Aliased PSD of a discretely sampled resist edge

A resist edge with covariance σ² exp(−|y|/ξ), read at points a distance d apart, has the two-sided power spectral density (PSD)

P_d(f) = σ² d sinh(d/ξ) / [cosh(d/ξ) − cos(2πfd)],  |f| ≤ 1/(2d),

in the limit of an infinitely long record. This page derives the formula from the covariance, shows that it is the continuous spectrum folded into the band |f| ≤ 1/(2d), and works out what the folding does to σ and ξ when they are read from the spectrum.

1. Premises and conventions

The edge runs along y. Its deviation from the mean line is x(y), a real random function.

Premise A. The mean ⟨x(y)⟩ is zero, and the covariance depends on the separation alone:

R(y) = ⟨x(y′ + y) x(y′)⟩ = σ² exp(−|y|/ξ),  σ > 0, ξ > 0.  (1)

Here σ is the standard deviation of one edge and ξ is its correlation length. Angle brackets denote the average over an ensemble of edges.

Premise B. The edge is sampled at points, without averaging along y and without measurement noise. The samples are x_n = x(nd), with n an integer and d > 0.

Premise C. The mean line is known. No line is fitted to the record and subtracted.

Frequency f is counted in cycles per unit length, so the Fourier kernel is exp(−2πify). Spectra are two-sided: positive and negative f both carry power, and the integral over both gives the variance. The PSD then has the unit of length cubed. A one-sided PSD on f > 0 is twice the two-sided one.

Four abbreviations are used throughout:

u = d/ξ,  a = exp(−u),  θ = 2πfd,  f_N = 1/(2d).

Since u > 0, we have 0 < a < 1. The frequency f_N is the Nyquist frequency, and θ = π there. In this notation the covariance of two samples k steps apart is

R_k = R(kd) = σ² a^|k|.  (2)

2. The spectrum of a finite record

For N samples, n = 0 … N − 1, define

P_N(f) = (d/N) ⟨ |Σ_n x_n exp(−iθn)|² ⟩.  (3)

The prefactor d/N is fixed by the variance. To see this, write the squared modulus as a double sum over n and m and integrate over one band. The integral of exp[−2πif(n − m)d] from −f_N to f_N equals 1/d for n = m and vanishes for n ≠ m. The N diagonal terms remain, each with ⟨x_n²⟩ = σ², so

∫ P_N df = (d/N) · N σ² · (1/d) = σ².  (4)

Now evaluate the double sum itself:

P_N(f) = (d/N) Σ_n Σ_m ⟨x_n x_m⟩ exp[−iθ(n − m)].

Each term depends on the lag k = n − m alone. Among N samples there are N − |k| ordered pairs with lag k, for |k| < N. Collecting equal lags gives

P_N(f) = d Σ_{|k|<N} (1 − |k|/N) R_k exp(−iθk).  (5)

The triangular weight 1 − |k|/N is the entire effect of the finite record on the averaged spectrum.

3. The limit of an infinite record

As N grows, the weight at each fixed lag tends to 1. The candidate for the limit is therefore

P_d(f) = d Σ_k R_k exp(−iθk),  k from −∞ to ∞.  (6)

This series converges absolutely because R_k falls geometrically. To prove that P_N tends to it, subtract (5) from (6). Lags with |k| < N leave the fraction |k|/N of their term, and lags with |k| ≥ N leave the whole term. In the second group |k|/N ≥ 1, so replacing the factor 1 by |k|/N can only enlarge the bound. With |exp(−iθk)| = 1, and with positive and negative lags counted together,

|P_d(f) − P_N(f)| ≤ (2σ²d/N) Σ_{k≥1} k a^k.

Differentiating the geometric series Σ a^k = 1/(1 − a) with respect to a and multiplying by a gives Σ k a^k = a/(1 − a)². Dividing numerator and denominator by a turns this into 1/(a^(−1/2) − a^(1/2))² = 1/[4 sinh²(u/2)]. Hence

|P_d(f) − P_N(f)| ≤ σ²d / [2N sinh²(u/2)].  (7)

The right side does not depend on f and vanishes as 1/N. The averaged spectrum of the finite record thus converges to (6) uniformly in f.

4. Summing the series

Let z = a exp(−iθ), with complex conjugate z*. Since |z| = a < 1, both halves of the sum (6) are convergent geometric series. The lags k ≥ 1 give z/(1 − z), the lags k ≤ −1 give z*/(1 − z*), and k = 0 gives 1:

P_d/(σ²d) = 1 + z/(1 − z) + z*/(1 − z*).

The common denominator is

(1 − z)(1 − z*) = 1 − (z + z*) + zz* = 1 − 2a cos θ + a².

The numerator is

(1 − z)(1 − z*) + z(1 − z*) + z*(1 − z)
= 1 − z − z* + zz* + z − zz* + z* − zz*
= 1 − zz*
= 1 − a².

Therefore

P_d(f) = σ²d (1 − a²) / (1 − 2a cos θ + a²).  (8)

Divide numerator and denominator by 2a. With a = exp(−u),

(1 − a²)/(2a) = (e^u − e^(−u))/2 = sinh u,
(1 + a²)/(2a) = (e^u + e^(−u))/2 = cosh u,

and the cosine term becomes −cos θ. The result is

P_d(f) = σ²d sinh(d/ξ) / [cosh(d/ξ) − cos(2πfd)].  (9)

The expression repeats in f with period 1/d. The band |f| ≤ f_N holds one full period and so contains all the information in the sampled spectrum.

5. A second route: the step-to-step recursion

The same result follows without summing the series for P_d. Define the part of each new sample that is left after subtracting a times the previous one:

e_n = x_{n+1} − a x_n.

Its covariance at lag k follows from multiplying out the product:

C_k = ⟨e_{n+k} e_n⟩ = (1 + a²) R_k − a R_{k+1} − a R_{k−1}.  (10)

Insert (2). For k = 0,

C_0 = σ²(1 + a² − a² − a²) = σ²(1 − a²).

For k ≥ 1,

C_k = σ²(a^k + a^(k+2) − a^(k+2) − a^k) = 0,

and C_{−k} = C_k. The sequence e_n is uncorrelated from step to step, so its spectrum is flat:

P_e(f) = d Σ_k C_k exp(−iθk) = σ²d (1 − a²).

On the other hand, multiply (10) by d exp(−iθk) and sum over k. Shifting the summation index shows that R_{k+1} contributes exp(iθ) P_d and R_{k−1} contributes exp(−iθ) P_d. Hence

P_e(f) = (1 + a² − 2a cos θ) P_d(f).

Equating the two expressions for P_e returns (8).

6. The continuous spectrum

The spectrum of the edge before sampling is the Fourier transform of (1):

P(f) = ∫ R(y) exp(−2πify) dy,  y from −∞ to ∞.

Because R is even, this is twice the real part of the integral over y > 0:

P(f) = 2σ² Re ∫₀^∞ exp[−(1/ξ + 2πif)y] dy
= 2σ² Re [1/(1/ξ + 2πif)]
= 2σ²ξ / [1 + (2πfξ)²].  (11)

R is continuous and integrable, and P is integrable as well. The Fourier inversion theorem therefore applies at every y:

R(y) = ∫ P(f) exp(2πify) df,  f from −∞ to ∞.  (12)

7. Why the sampled spectrum is a folded one

Waves whose frequencies differ by a multiple of 1/d take the same values at all sampling points, since exp[2πi(f + j/d)nd] = exp(2πifnd) for integers j and n. This suggests comparing P_d with the sum

S(f) = Σ_j P(f + j/d),  j from −∞ to ∞.  (13)

First, S is continuous. For |f| ≤ f_N and |j| ≥ 1, the shifted frequency obeys |f + j/d| ≥ (|j| − 1/2)/d ≥ |j|/(2d). By (11) each such term is then at most 2σ²d²/(π²ξj²). These bounds have a finite sum, so the series converges uniformly, and a uniformly convergent series of continuous functions is continuous. S also has period 1/d, because shifting f by 1/d renumbers the terms.

Second, S and P_d have the same Fourier coefficients. Multiply S by exp(2πifmd), with m an integer, and integrate over one band. Uniform convergence allows term-by-term integration. In term j substitute f′ = f + j/d; the exponential is unchanged because exp(−2πijm) = 1. The shifted bands join into the whole frequency axis, and (12) gives

∫_band S(f) exp(2πifmd) df = ∫ P(f′) exp(2πif′md) df′ = R(md).

For P_d, the same integral applied to (6) picks out the lag k = m, and d · R_m · (1/d) = R(md).

Two continuous periodic functions with equal Fourier coefficients are equal. Hence

P_d(f) = Σ_j P(f + j/d).  (14)

Formula (9) is the closed form of this folded sum. The term j = 0 is the true spectrum, and all others are aliases.

8. Consequences

Variance. The coefficient with m = 0 gives ∫_band P_d df = R(0) = σ². Point sampling keeps the variance and moves the power from outside the band into it. The share of the variance that is moved follows from integrating (11) from −f_N to f_N, which yields (2σ²/π) arctan(πξ/d). The moved share is

w = 1 − (2/π) arctan(πξ/d).  (15)

Excess. Every term in (14) is positive, so P_d(f) > P(f) at each f. At f = f_N the term j = −1 is P(−f_N) = P(f_N), so there P_d is more than twice P.

End values. With sinh u = 2 sinh(u/2) cosh(u/2), cosh u − 1 = 2 sinh²(u/2) and cosh u + 1 = 2 cosh²(u/2), formula (9) gives

P_d(0) = σ²d coth(u/2),  P_d(f_N) = σ²d tanh(u/2).  (16)

Between these points cos θ falls steadily, the denominator of (9) rises, and P_d falls.

Fine sampling. Let d → 0 at fixed f and ξ. Then sinh u → u to leading order, and cosh u − cos θ → (u² + θ²)/2. Formula (9) becomes 2σ²du/(u² + θ²). Inserting u = d/ξ and θ = 2πfd cancels d and leaves 2σ²ξ/[1 + (2πfξ)²], which is (11).

Coarse sampling. Let d/ξ → ∞. Both coth(u/2) and tanh(u/2) tend to 1, so P_d/(σ²d) tends to 1 across the band. The sampled spectrum becomes white, and its shape no longer carries ξ.

9. Reading σ and ξ from the two end values

The product and the quotient of the two values in (16) separate the parameters. The product is σ⁴d², so

σ² = √[P_d(0) P_d(f_N)] / d.  (17)

The quotient is P_d(f_N)/P_d(0) = tanh²(u/2). With r = √[P_d(f_N)/P_d(0)], solving tanh(u/2) = r gives u = ln[(1 + r)/(1 − r)], and

ξ = d / ln[(1 + r)/(1 − r)].  (18)

Suppose instead that the same two values are inserted into the continuous form (11), as if there were no aliases. Call the parameters obtained in this way σ_L and ξ_L. They satisfy

2σ_L²ξ_L = P_d(0),
2σ_L²ξ_L / [1 + (πξ_L/d)²] = P_d(f_N).

Dividing the first by the second gives 1 + (πξ_L/d)² = coth²(u/2). Since coth² − 1 = 1/sinh²,

ξ_L = d / [π sinh(u/2)].  (19)

Inserting this into the first equation gives

σ_L² = P_d(0)/(2ξ_L) = (π/2) σ² cosh(u/2).  (20)

For u > 0, sinh(u/2) > u/2 and cosh(u/2) > 1. Therefore ξ_L < 2ξ/π and σ_L² > πσ²/2 at every sampling step. This two-point reading makes the edge look rougher and its correlation shorter than they are. Finer sampling does not remove the error, because the second point moves with f_N and stays at the place where the aliases contribute more than half of P_d.

10. Numerical illustration: a model HSQ edge

Take a model edge of a line in hydrogen silsesquioxane (HSQ), with an assumed correlation length ξ = 4 nm and an assumed standard deviation σ = 1.5 nm. It is sampled every d = 8 nm. The numbers below belong to this model.

The control parameter is u = d/ξ = 2.0. Neighbouring samples have the correlation coefficient a = 0.135. The Nyquist frequency is f_N = 0.0625 nm⁻¹.

Formulas (11) and (9) give, at three frequencies:

f = 0: P = 18 nm³, P_d = 23.6 nm³, ratio P_d/P = 1.31
f = f_N/2: P = 11.1 nm³, P_d = 17.4 nm³, ratio P_d/P = 1.56
f = f_N: P = 5.19 nm³, P_d = 13.7 nm³, ratio P_d/P = 2.64

From zero to the Nyquist frequency the true spectrum falls by a factor of 3.47, the sampled one by a factor of 1.72. By (15), the share of the variance folded into the band is w = 36.1 %.

For a record of N = 250 samples, the bound (7) is 0.0261 nm³. This is 0.19 % of P_d(f_N), the smallest value of P_d in the band.

Inserting the two end values of P_d into (17) and (18) returns σ = 1.50 nm and ξ = 4 nm. Inserting them into the continuous form, as in (19) and (20), gives ξ_L = 2.17 nm and σ_L = 2.34 nm. In this model, ignoring the aliases multiplies the inferred correlation length by 0.542 and the inferred standard deviation by 1.56.

The plot below shows P, P_d and the continuous form with σ_L and ξ_L from zero to the Nyquist frequency, for ξ = 4 nm, σ = 1.5 nm and d = 8 nm. The sampled spectrum lies above the true one throughout the band. The continuous form with σ_L and ξ_L meets P_d at the two end values but runs above it in between.

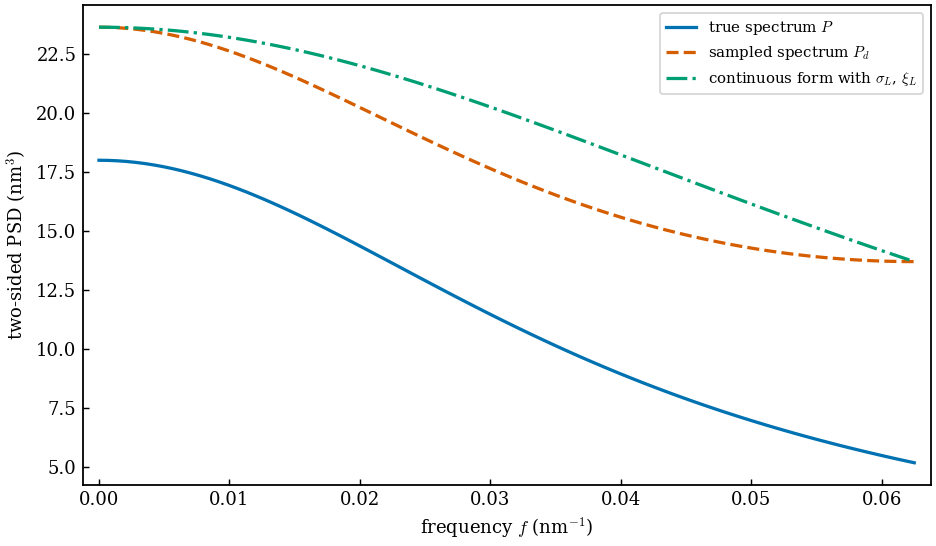

